# Predicting a resistance saving from a voltage exponent

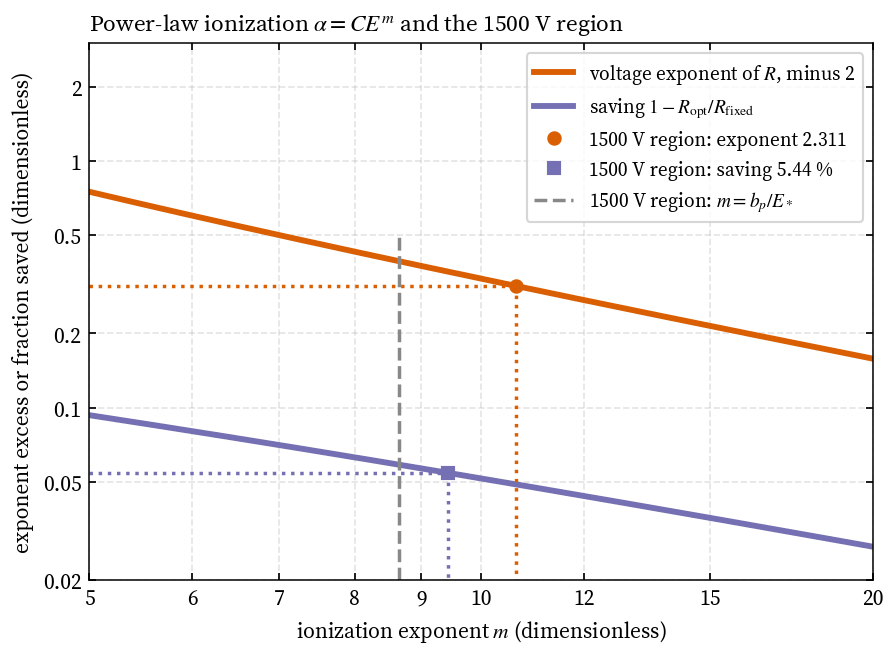

The drift region of a power device must block voltage without avalanche while adding little resistance $R$ (per unit area). Two numbers were calculated for a 1500 V region with round ionization coefficients, roughly those of 4H-SiC:

- **Voltage exponent:** how steeply $R$ climbs when the doping is re-optimized for slightly different voltages.
- **Saving:** how far $R_{\mathrm{opt}}$, optimized with the full avalanche condition, lies below $R_{\mathrm{fixed}}$, from a simpler profile shaped for a fixed peak field. Both designs break down at 1500 V.

The curves show what both would be if electrons and holes ionized equally, at a rate $\alpha=CE^m$ in field $E$, with $C$ constant. Each marker sits where a calculated value meets its curve.

**Suppose you know only the voltage exponent. What saving does the power law predict?**

A. Slightly under 5 %
B. 5.4 %
C. Slightly under 6 %
D. None: a change of voltage says nothing about two designs at one voltage

**Answer: A.** The orange circle fixes $m$. Follow its dotted line down to the violet curve: they cross just below the 0.05 gridline. The prediction is about a tenth lower than the calculated saving.

**Why not B?** That is the violet square, the calculated saving itself. It sits at a smaller $m$ than the circle, so no single $m$ reproduces both numbers. The region's actual coefficients differ for electrons and holes, and neither follows a power law.

**Why not C?** This reads the violet curve at the grey dashed line. That $m$ comes from the hole coefficient, proportional to $e^{-b_p/E}$, whose local exponent at the peak field $E_*$ is $b_p/E_*$. It doesn't use the voltage exponent.

**Why not D?** Both quantities depend on how sharply ionization sets in. As $m$ grows, avalanche acts more like a fixed field limit: the exponent approaches 2 and the simpler profile loses less. One therefore constrains the other, here to within about 10 %.